# Correlation energy of a decayed hydrogen afterglow: limits and scaling

Dear colleague,

The electrostatic correlation energy of your afterglow follows from its density and temperature. Take electrons and singly charged positive ions, each at density $n$ = 10¹⁶ m⁻³, in equilibrium at one temperature with $kT$ = 0.05 eV. The gas is treated as an inert background, and $n$ counts free charges. Energies are measured from those of uncorrelated charges, with self-energies left out.

## Dimensional analysis

The inputs are $n$, $kT$ and $e^2/(4\pi\varepsilon_0)$. The last two form a length, the separation at which two elementary charges have an interaction energy of magnitude $kT$:

$$\ell=\frac{e^2}{4\pi\varepsilon_0 kT}.$$

For point charges the one independent dimensionless group is $n\ell^3$. The total Debye length, with both species screening, is

$$L=\sqrt{\frac{\varepsilon_0 kT}{2ne^2}}=\frac{1}{\sqrt{8\pi n\ell}} .$$

I use the group in the form

$$\epsilon=\frac{\ell}{L}=\sqrt{8\pi n\ell^3}=\frac{1}{8\pi nL^3}.$$

A sphere of radius $L$ holds on average $N_D=(8\pi/3)nL^3=1/(3\epsilon)$ charges of both kinds. Weak coupling means $\epsilon\ll1$, or equivalently $N_D\gg1$. Dimensional analysis says that the ratio of correlation to thermal energy is a function of $\epsilon$; the function itself needs a calculation.

## The weak-coupling law

Around a charge $q$, the linearised Poisson–Boltzmann equation gives

$$\phi(r)=\frac{q}{4\pi\varepsilon_0 r}e^{-r/L}.$$

Subtracting the charge's own Coulomb potential and letting $r\to0$ leaves the potential of the screening cloud, $-q/(4\pi\varepsilon_0L)$. Multiply by $q$, by the total charge density in number $2n$, and by $1/2$ so that each pair counts once:

$$u_0=-\frac{ne^2}{4\pi\varepsilon_0L}=-\frac{kT}{8\pi L^3}.$$

The kinetic energy density of the two species is $3nkT$, so

$$\boxed{\frac{u_0}{3nkT}=-\frac{1}{24\pi nL^3}=-\frac{\epsilon}{3}=-\frac{1}{9N_D}}$$

Thus $u_0\propto n^{3/2}T^{-1/2}$, while the ratio scales as $n^{1/2}T^{-3/2}$. Quadrupling the density doubles the ratio; halving the temperature multiplies it by $2^{3/2}$. If you work with the electron Debye length $L_e=\sqrt2\,L$, the same ratio reads $-\sqrt2/(12\pi nL_e^3)$.

## A third parameter: the closest free pair

Linearisation requires $e|\phi|\ll kT$, which fails at separations near $\ell$. To obtain a correction, I adopt a model closure. Pairs closer than $d=s\ell$ are excluded from the free-charge energy, for like and unlike charges alike. Beyond $d$, the pair distributions are $e^{-y}$ for like and $e^{y}$ for unlike charges, with

$$y=\frac{\ell}{r}e^{-r/L}.$$

There are $n^2$ like and $n^2$ unlike pairs per unit volume and unit relative volume. Summing their Coulomb energies gives

$$u=-8\pi n^2kT\,\ell\int_d^\infty r\sinh y\,dr .$$

With $x=r/\ell$, the ratio to the weak-coupling law is

$$\frac{u}{u_0}=\epsilon\int_s^\infty x\,\sinh\!\left(\frac{e^{-\epsilon x}}{x}\right)dx .$$

Replacing $\sinh y$ by $y$ and setting $s=0$ returns $u_0$.

## Small and large coupling

Hold $s$ fixed. Small $\epsilon$ means low density or high temperature. The linear part of the integral gives $e^{-\epsilon s}=1-\epsilon s+\dots$. In the remainder, $\sinh y-y$ rises monotonically to its unscreened value as $\epsilon\to0$, so the limit may be taken under the integral:

$$\frac{u}{u_0}=1+c(s)\,\epsilon+o(\epsilon),$$

$$c(s)=-s+\int_s^\infty\left(x\sinh\frac1x-1\right)dx=-s+\sum_{m=1}^{\infty}\frac{s^{1-2m}}{(2m-1)(2m+1)!}.$$

Large $\epsilon$ means high density or low temperature. Now $y$ is small throughout the integration range, and expanding $\sinh y$ to third order gives

$$\frac{u}{u_0}\simeq e^{-\epsilon s}\left[1+\frac{e^{-2\epsilon s}}{18s^2}\right].$$

This second form is an asymptote of the closure and no prediction for a plasma: $N_D=1/(3\epsilon)$ is then small, contrary to the weak-coupling premise.

The exponent marks the crossover at $\epsilon s=1$, where $d=L$:

$$n_\times=\frac{1}{8\pi s^2\ell^3}\propto T^3,\qquad kT_\times=\frac{e^2}{4\pi\varepsilon_0}(8\pi ns^2)^{1/3}.$$

## Small and large exclusion distance

Here $\epsilon$ is small and fixed. For $s\gg1$ but $d\ll L$, the first term of the series gives

$$c(s)\simeq-s+\frac{1}{6s}.$$

The excluded pairs reduce the magnitude of the correlation energy. As $d$ grows towards $L$ and beyond, $y$ remains small and $u/u_0\simeq e^{-d/L}$.

For $s\ll1$, put $t=1/x$. The integral is then dominated by its upper end, $t=1/s$, and integration by parts gives

$$c(s)\simeq\frac{s^3}{2}e^{1/s}(1+3s).$$

This exponential growth comes from close unlike pairs. It is why a classical model of point charges needs a rule separating free charges from bound pairs.

Two crossovers follow. The correction changes sign at $s$ = 0.428, where exclusion and the nonlinear attraction cancel. The close pairs contribute as much as $u_0$ itself where $\epsilon\,c(s)=1$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $n$, at fixed $T,s$ | $u/u_0\simeq1+c\epsilon$ | $e^{-\epsilon s}$, closure alone | $n_\times$ |
| $T$, at fixed $n,s$ | $e^{-\epsilon s}$, closure alone | $u/u_0\simeq1+c\epsilon$ | $T_\times$ |
| $s$, at fixed small $\epsilon$ | $1+\epsilon s^3e^{1/s}/2$ while the added term is small | $e^{-\epsilon s}$ | $c=0$, then $\epsilon s=1$ |

## Your afterglow

For the numbers I use an assumed exclusion parameter $s$ = 1, so that excluded unlike pairs have a bare Coulomb energy deeper than $-kT$.

| Quantity | Value |
|---|---|
| $\ell$ | 28.8 nm |
| $L$ | 11.8 µm |
| $N_D$ | 136 |
| $\epsilon$ | 0.00245 |
| $u_0$ | −1.96 × 10⁻⁷ J m⁻³ |
| $3nkT$ | 2.40 × 10⁻⁴ J m⁻³ |
| $u_0/(3nkT)$ | −8.17 × 10⁻⁴ |
| $c(s)$ | −0.831 |
| Relative correction $c\epsilon$ | −0.203 % |
| Corrected energy ratio | −8.15 × 10⁻⁴ |
| $n_\times$ at your temperature | 1.67 × 10²¹ m⁻³ |
| $kT_\times$ at your density | 0.909 meV |

The coupling $\epsilon$ is below 1/100, so the afterglow lies on the weak-coupling side. The correction belongs to the closure and its assumed $s$; the leading ratio does not depend on $s$.

The full closure starts close to $u/u_0=1$ at your density, at the left edge, and falls as the density rises; by $n_\times$ it has left the small-$\epsilon$ form and follows the large-$\epsilon$ one. The curves show $u/u_0$ against $n$ at fixed $kT$ = 0.05 eV and $s$ = 1, together with the two limiting forms. Near $n_\times$ and above, they describe the closure alone and make no prediction for a plasma.

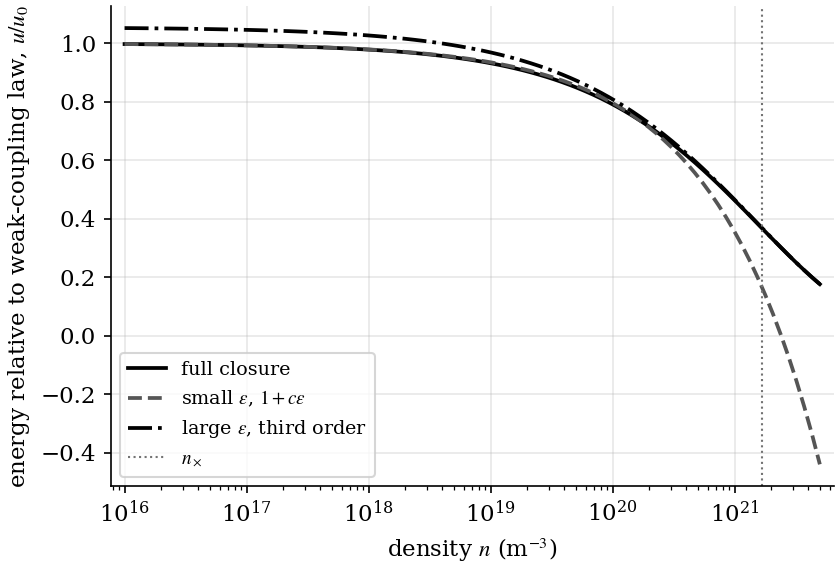

The classical description can be compared with the electron thermal wavelength, $\lambda=h/\sqrt{2\pi m_ekT}$ = 3.09 nm. It is shorter than the chosen $d$. The condition $\epsilon\,c(s)=1$, however, falls at $d$ = 1.99 nm, which is shorter than $\lambda$. That crossover therefore belongs to the classical closure, and a quantum treatment of close pairs is needed before it can be assigned to hydrogen.